# Carbon poisoning delayed by dissolution into a metal

**Student:** Acetylacetonate residues break up on a hot metal surface and leave carbon. If that carbon arrives at a steady rate, the coverage should rise at a steady rate too. Where does a delay come from?

**Lecturer:** From a second place for the carbon to go. Suppose the metal dissolves carbon in interstitial sites. An atom left by a residue can then pass below the surface and diffuse away, and the coverage follows the concentration just beneath the surface. I take these premises:

1. The metal fills the half-space $x\ge 0$ and contains no carbon at $t=0$.
2. A constant net number $J$ of carbon atoms per area and time crosses from the surface layer into the metal.
3. Dissolved carbon obeys Fick's law with a constant diffusivity $D$, and it neither precipitates nor forms a carbide.
4. Exchange between the surface and the interstitial sites just below it is fast enough to keep the two in local equilibrium.
5. Surface sites and interstitial sites each hold at most one carbon atom. Atoms do not interact beyond this exclusion, and no other species competes for the sites.
6. Poisoning starts when the fraction of surface sites holding carbon reaches a chosen value $q$, with $0<q<1$.

Concentrations $c$ count atoms per volume, and $k$ is Boltzmann's constant.

## The concentration below the surface

**Student:** With a constant flux in, why not use a steady-state profile?

**Lecturer:** A steady profile holds a fixed amount of carbon, whereas the metal here gains $J$ atoms per area in every unit of time. So we need the time-dependent problem:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad -D\left.\frac{\partial c}{\partial x}\right|_{x=0}=J,\qquad c(x,0)=0,\qquad c\to0\ \text{as}\ x\to\infty .$$

Work first with the flux $j=-D\,\partial c/\partial x$. Differentiating the diffusion equation with respect to $x$ and multiplying by $-D$ gives

$$\frac{\partial j}{\partial t}=D\frac{\partial^2 j}{\partial x^2},\qquad j(0,t)=J,\qquad j(x,0)=0\ \text{for}\ x>0 .$$

The boundary value is now a plain constant. The quantities $x$, $t$ and $D$ form one dimensionless combination, so try

$$j=J\,F(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .$$

**Student:** That is a guess. What does the equation say about it?

**Lecturer:** The two derivatives are

$$\frac{\partial j}{\partial t}=-\frac{J\eta}{2t}F'(\eta),\qquad \frac{\partial^2j}{\partial x^2}=\frac{J}{4Dt}F''(\eta).$$

Inserting them leaves $F''=-2\eta F'$, in which $x$ and $t$ no longer appear separately. One integration gives $F'=A\,e^{-\eta^2}$. The conditions $F(0)=1$ and $F(\infty)=0$, with $\int_0^\infty e^{-u^2}du=\sqrt\pi/2$, fix $A=-2/\sqrt\pi$. Hence

$$j(x,t)=J\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right),\qquad \mathrm{erfc}(\eta)=\frac{2}{\sqrt\pi}\int_\eta^\infty e^{-u^2}du .$$

Now recover the concentration by integrating $\partial c/\partial x=-j/D$ inward from great depth, where $c$ vanishes:

$$c(x,t)=\frac1D\int_x^\infty j(x',t)\,dx'=2J\sqrt{\frac tD}\int_\eta^\infty\mathrm{erfc}(u)\,du .$$

Integration by parts gives

$$\int_\eta^\infty\mathrm{erfc}(u)\,du=\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\,\mathrm{erfc}(\eta),$$

and therefore

$$c(x,t)=2J\sqrt{\frac{t}{\pi D}}\;e^{-x^2/(4Dt)}-\frac{Jx}{D}\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

**Student:** You solved for the flux, then integrated. Does this $c$ still satisfy the original equation?

**Lecturer:** Differentiate the integral for $c$ with respect to time and use the equation for $j$:

$$\frac{\partial c}{\partial t}=\frac1D\int_x^\infty\frac{\partial j}{\partial t}\,dx'=\int_x^\infty\frac{\partial^2j}{\partial x'^2}\,dx'=-\frac{\partial j}{\partial x}=D\frac{\partial^2c}{\partial x^2}.$$

The flux at $x=0$ is $J$ by construction. The integral of $\mathrm{erfc}$ from $\eta$ to infinity lies between $0$ and $1/\sqrt\pi$, so the prefactor $\sqrt t$ makes $c$ vanish as $t\to0$. All conditions are met.

**Student:** Could a different concentration profile meet them as well?

**Lecturer:** Let $w$ be the difference of two solutions that decay with depth. It starts at zero and has zero flux at the surface. Multiply its diffusion equation by $w$ and integrate by parts:

$$\frac{d}{dt}\int_0^\infty\frac{w^2}{2}\,dx=-D\int_0^\infty\left(\frac{\partial w}{\partial x}\right)^2dx\le0 .$$

The integral on the left starts at zero, cannot be negative and cannot grow. So $w=0$, and the solution is unique. Setting $x=0$ gives the subsurface concentration

$$c_0(t)=2J\sqrt{\frac{t}{\pi D}} .$$

**Student:** The input is linear in time. Why does the concentration grow as a square root?

**Lecturer:** The metal contains $Jt$ atoms per area, spread over a growing depth. Define an effective depth as this content divided by the subsurface concentration:

$$\ell(t)=\frac{Jt}{c_0(t)}=\frac{\sqrt{\pi Dt}}{2}.$$

The content grows as $t$ and the depth as $\sqrt t$, so their quotient grows as $\sqrt t$.

## From concentration to coverage

**Student:** You have a concentration in the metal, but poisoning concerns the surface. What connects them?

**Lecturer:** Equality of chemical potentials, by premise 4. Take $N$ equivalent sites holding $n$ carbon atoms. Let $g$ be the free energy per carbon atom without the entropy of arranging atoms among sites. Then

$$\mathcal F=ng-kT\ln\frac{N!}{n!\,(N-n)!}.$$

For large $n$ and $N-n$, Stirling's formula gives

$$\mu=\frac{\partial\mathcal F}{\partial n}=g+kT\ln\frac{n}{N-n}.$$

Apply this to the surface, where the occupied fraction is $\theta$, and to the interstitial sites just below it, where the occupied fraction is $y$:

$$g_s+kT\ln\frac{\theta}{1-\theta}=g_b+kT\ln\frac{y}{1-y}.$$

Define the segregation free energy $G=g_s-g_b$. It is the free-energy change, without the arrangement entropy, when one atom moves from an interstitial site to a surface site. Rearranging gives

$$\frac{\theta}{1-\theta}=\frac{y}{1-y}\,e^{-G/kT}.$$

**Student:** The exponent has a minus sign here. Which sign of $G$ favours the surface?

**Lecturer:** A negative one. Then $e^{-G/kT}>1$, and the surface has a larger occupied fraction than the interstitial sites. To find the concentration that goes with coverage $q$, set $\theta=q$ and solve for the interstitial side, which reverses the sign in the exponent:

$$\frac{y}{1-y}=r,\qquad r=\frac{q}{1-q}\,e^{G/kT},\qquad y=\frac{r}{1+r}.$$

With $N_s$ interstitial sites per volume, the concentration is $N_sr/(1+r)$. For dilute carbon, $r\ll1$, this becomes

$$c_q=N_s\,\frac{q}{1-q}\,e^{G/kT}.$$

**Student:** What does dropping the denominator cost?

**Lecturer:** The dilute expression is larger than the full one by the factor $1+r$. We can evaluate $r$ in the example.

## The poisoning time

**Student:** So I set the two concentrations equal?

**Lecturer:** Yes. The isotherm makes coverage increase with subsurface concentration, and $c_0(t)$ increases with time. The coverage therefore passes $q$ once, when

$$2J\sqrt{\frac{t_q}{\pi D}}=c_q .$$

Squaring and solving for the time gives

$$\boxed{\,t_q=\frac{\pi D\,c_q^2}{4J^2}=\frac{\pi D N_s^2}{4J^2}\left(\frac{q}{1-q}\right)^2e^{2G/kT}\,}$$

**Student:** If carbon prefers the surface more strongly, does it wait longer before poisoning it?

**Lecturer:** It waits less. A more negative $G$ means that a smaller subsurface concentration suffices for coverage $q$, and the metal reaches that concentration sooner. The factor 2 in the exponent comes from squaring $c_q$.

**Student:** And if I halve the flux, I would expect twice the delay.

**Lecturer:** The delay becomes four times as long. The carbon taken up by the metal before poisoning is

$$Jt_q=\frac{\pi D\,c_q^2}{4J},$$

so half the flux also doubles the amount stored. The slower supply gives the carbon time to spread deeper.

**Student:** What about temperature? Heating speeds up diffusion, but it also changes the isotherm.

**Lecturer:** Both changes act in the same direction here. Let $D=D_0e^{-E/kT}$ with $E>0$, and hold $D_0$, $E$, $G$, $J$ and $q$ fixed. Then

$$t_q\propto e^{-(E-2G)/kT},\qquad \frac{d\ln t_q}{dT}=\frac{E-2G}{kT^2}.$$

For $G<0$ this derivative is positive. At fixed flux, heating lengthens the delay.

## The carbon held by the surface itself

**Student:** I object to premise 2. The surface layer also fills with carbon. If residues supply carbon at a constant rate, the flux into the metal cannot be constant.

**Lecturer:** The distinction matters. Let $\Gamma$ be the number of surface sites per area and $S$ the rate at which residues supply carbon that stays in the surface or enters the metal. Conservation gives

$$S(t)=J+\Gamma\,\frac{d\theta}{dt}.$$

Under premise 2, the total supplied by $t_q$ is $Jt_q+\Gamma q$. The ratio

$$\rho=\frac{\Gamma q}{Jt_q}$$

compares the surface inventory with the carbon in the metal. The mean supply up to $t_q$ is $(1+\rho)J$.

**Student:** Suppose I insist on a constant supply equal to $J$. Is your time then too long or too short?

**Lecturer:** It is a lower bound, provided the coverage does not fall during the exposure. The flux into the metal is then $j_0(t)=J-\Gamma\,d\theta/dt\le J$. Let $w$ be the concentration for constant flux $J$ minus the concentration for flux $j_0$. It starts at zero. With $w_-=\min(w,0)$, the same integration by parts gives

$$\frac{d}{dt}\int_0^\infty\frac{w_-^2}{2}\,dx=w_-(0,t)\,[J-j_0(t)]-D\int_0^\infty\left(\frac{\partial w_-}{\partial x}\right)^2dx\le0 .$$

Hence $w_-=0$. The reduced flux never gives a higher subsurface concentration, so it cannot bring the coverage to $q$ before $t_q$.

## Residues on a model of palladium at 600 K

**Student:** Then give me a number for acetylacetonate on palladium.

**Lecturer:** I can give you one for a model metal in that role. Its transport and segregation parameters are assumed, so the resulting time belongs to the model and is not a measured property of palladium.

An acetylacetonate ligand, C₅H₇O₂, contains five carbon atoms. Let ligands decompose at a given rate $R_L$ of 10¹³ cm⁻² s⁻¹, and let an assumed fraction $f$ = 0.2 of their carbon pass into the metal. The rest leaves in gaseous fragments, apart from the inventory $\Gamma\theta$ held by the surface. The net flux is

$$J=5fR_L,$$

which equals 1.00 × 10¹³ cm⁻² s⁻¹.

The other inputs are:

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 600 K | given |
| Poisoning coverage $q$ | 0.3 | given |
| Foil thickness $L$, carbon entering one face | 0.1 mm | given |
| Diffusivity $D$ | 10⁻⁹ cm²/s | assumed |
| Segregation free energy $G$ | −0.4 eV | assumed |
| Interstitial site density $N_s$ | 7 × 10²² cm⁻³ | assumed |
| Surface site density $\Gamma$ | 1.5 × 10¹⁵ cm⁻² | assumed |

The thermal energy $kT$ is 0.0517 eV, so $e^{G/kT}$ is 4.37 × 10⁻⁴. Multiplying by $q/(1-q)$ gives $r$ = 1.87 × 10⁻⁴, and the subsurface concentration at poisoning is

$c_q=N_sr$ = 1.31 × 10¹⁹ cm⁻³.

The poisoning time follows from the boxed formula:

**$t_q$ = 1350 s.**

**Student:** Now check the premises. Is the carbon dilute, and is the foil thick?

**Lecturer:** The dilute expression overstates the concentration by the fraction $r$, which is below one thousandth here. At $t_q$ the effective depth $\ell$ is 0.0103 mm. In the half-space solution, the flux passing depth $L$ at that moment is the fraction

$$\mathrm{erfc}\!\left(\frac{L}{2\sqrt{Dt_q}}\right)$$

of $J$, which equals 1.1 × 10⁻⁹. That is less than one millionth, and I use it as the criterion for treating the foil as thick.

**Student:** And my surface inventory?

**Lecturer:** The ratio $\rho$ is 0.0334. If the metal accepted no carbon and the whole flux $J$ stayed on the surface, coverage $q$ would be reached after

$$t_{\text{surface}}=\frac{\Gamma q}{J},$$

or 45 s. Dissolution makes the model's poisoning time longer by a factor of 30.0.

The coverage $\theta$ is plotted against time on a logarithmic axis for these two cases, both at 600 K with $J$ = 1.00 × 10¹³ cm⁻² s⁻¹ and the other values from the table. If all the carbon stays on the surface, the coverage crosses $q$ at 45 s and soon reaches a full layer, where I stop the count. With the flux $J$ entering the metal, it climbs far more slowly and crosses the same line only at 1350 s.

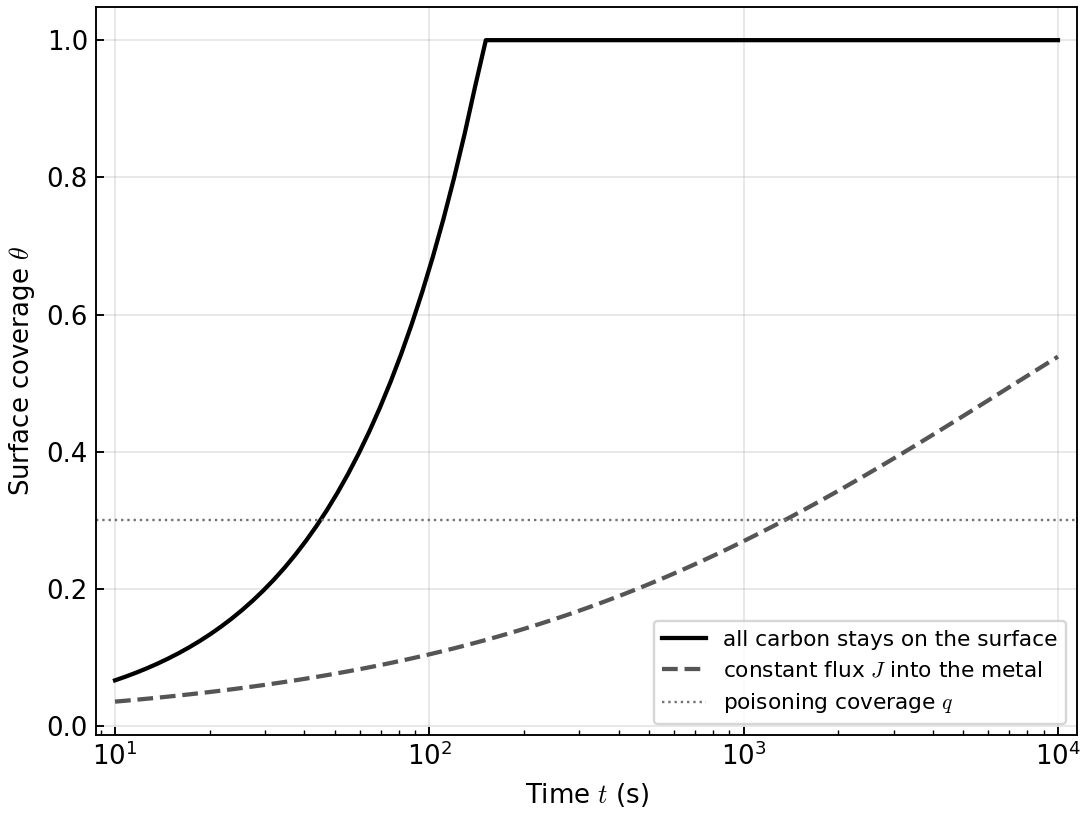

**Student:** Your value of $G$ is assumed. How much does the answer depend on it?

**Lecturer:** Make $G$ more negative by 0.05 eV and keep the other inputs. The time is multiplied by $e^{-2\Delta/kT}$, where $\Delta$ is that shift. The factor is 0.145, and the poisoning time becomes 195 s. The squared concentration carries the segregation energy into the delay with twice its weight.